## Kinetic energy release and the path of molecular hydrogen ions

Consider ions H$_m^+$ with $m=1,2,3$, each of total kinetic energy $E$, at normal incidence on a nitride film. Each ion splits at the surface into $m$ hydrogen atoms of equal mass $M$. An atom of energy $\varepsilon$ then loses energy along its path $s$ by electronic stopping alone, $d\varepsilon/ds=-k\sqrt{\varepsilon}$. If the atoms share the energy equally, the path length of each is

$$
R_m=\int_0^{E/m}\frac{d\varepsilon}{k\sqrt{\varepsilon}}=\frac{2}{k}\sqrt{\frac{E}{m}} .
$$

The path falls as $1/\sqrt m$, while the hydrogen dose per ion, counted as atoms entering the film, rises as $m$.

### Where the assumption enters

The upper limit $E/m$ assumes that every atom keeps the velocity of the molecule, $v=\sqrt{2E/(mM)}$. This holds if the splitting releases no kinetic energy. Now let the internal energy of a molecular ion supply a kinetic energy $Q$, measured in the centre-of-mass frame. Atom $i$ then has the velocity $\mathbf v+\mathbf u_i$, with

$$
\sum_i \mathbf u_i=0,\qquad \sum_i \tfrac12 M u_i^2=Q .
$$

For H$^+$ there is no splitting, and $Q=0$.

### The correction

Since $\sqrt{\varepsilon}$ is proportional to speed, the path of atom $i$ is

$$
\ell_i=R_m\,\frac{|\mathbf v+\mathbf u_i|}{v} .
$$

Let the molecules be randomly oriented, so that $c=\cos\theta$, with $\theta$ the angle between $\mathbf u_i$ and $\mathbf v$, is uniform on $[-1,1]$. For $u_i<v$ the mean speed is

$$
\frac12\int_{-1}^{1}\sqrt{v^2+u_i^2+2vu_ic}\;dc
=\frac{(v+u_i)^3-(v-u_i)^3}{6vu_i}
=v+\frac{u_i^2}{3v} .
$$

The term linear in $u_i$ cancels between forward and backward directions. The average over the $m$ atoms needs

$$
\frac1m\sum_i\frac{u_i^2}{v^2}=\frac{2Q/(mM)}{2E/(mM)}=\frac QE ,
$$

which gives

$$
\boxed{\;\langle \ell\rangle_m=R_m\left(1+\frac{Q}{3E}\right),\qquad m=2,3\;}
$$

The relative correction contains neither $k$ nor $m$, and it does not depend on how the three atoms of H$_3^+$ share $Q$.

The condition $u_i<v$ follows from a bound on $Q$. The other $m-1$ atoms carry the momentum $-M\mathbf u_i$, and their kinetic energy is least when they move together. Hence

$$
\frac{M u_i^2}{2}\,\frac{m}{m-1}\le Q
\quad\Rightarrow\quad
\frac{u_i^2}{v^2}\le (m-1)\frac QE ,
$$

so $(m-1)Q<E$ is sufficient. Every atom then moves into the film, and the dose per ion remains $m$.

### Path and depth

If the paths are also straight, the depth reached by atom $i$ is

$$
z_i=\ell_i\,\frac{v+u_ic}{|\mathbf v+\mathbf u_i|}=R_m\left(1+\frac{u_i}{v}c\right).
$$

Because $\langle c\rangle=0$ and $\langle c^2\rangle=1/3$, the mean depth stays at $R_m$, and the standard deviation of the depth is

$$
\sigma_m=R_m\sqrt{\frac{Q}{3E}} .
$$

The release therefore lengthens the mean path without moving the mean depth, and it spreads the depths about that mean.

### Size in an equal-flux mixture

Take H$^+$, H$_2^+$ and H$_3^+$ in equal flux, each ion with 200 eV. The model film has an assumed stopping of 20 eV/nm for a hydrogen atom of 200 eV, which fixes $k$. The release is assumed to be $Q=$ 10 eV for both molecular ions. The bound on $Q$ is met for both.

| Ion | Atoms per ion | $R_m$ (nm) | $\langle\ell\rangle_m$ (nm) | $\sigma_m$ (nm) |
|---|---|---|---|---|
| H$^+$ | 1 | 20 | 20 | 0 |
| H$_2^+$ | 2 | 14.1 | 14.4 | 1.83 |
| H$_3^+$ | 3 | 11.5 | 11.7 | 1.49 |

The mean path of each molecular ion's atoms grows by 1.67 %. The ratio of the H$_3^+$ path to the H$_2^+$ path stays at $\sqrt{2/3}$, while both paths grow relative to that of H$^+$.

Equal ion fluxes supply hydrogen atoms in the ratio $1:2:3$. With these weights the mean path per atom without release is $R_1(1+\sqrt2+\sqrt3)/6=$ 13.8 nm. Its relative change is

$$
\frac{\sqrt2+\sqrt3}{1+\sqrt2+\sqrt3}\,\frac{Q}{3E},
$$

or 1.26 %, which brings the mean path to 14.0 nm. The depth spread is the larger effect: $\sigma_m/R_m$ is 12.9 % for both molecular ions. In this model, equal energy sharing thus gives the mean depth correctly but omits the spread in depth caused by the release.

The size relative to $R_m$ of the depth spread and of the mean path increase is plotted against the release $Q$ for molecular ions, with the ion energy fixed at 200 eV. The spread rises steeply at small $Q$, as $\sqrt Q$, while the path increase is linear in $Q$ and stays far smaller over the range shown.

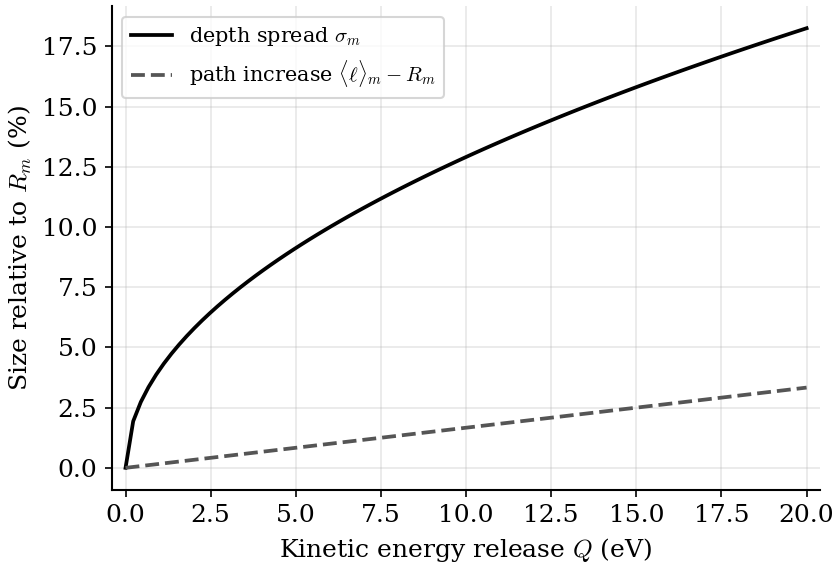

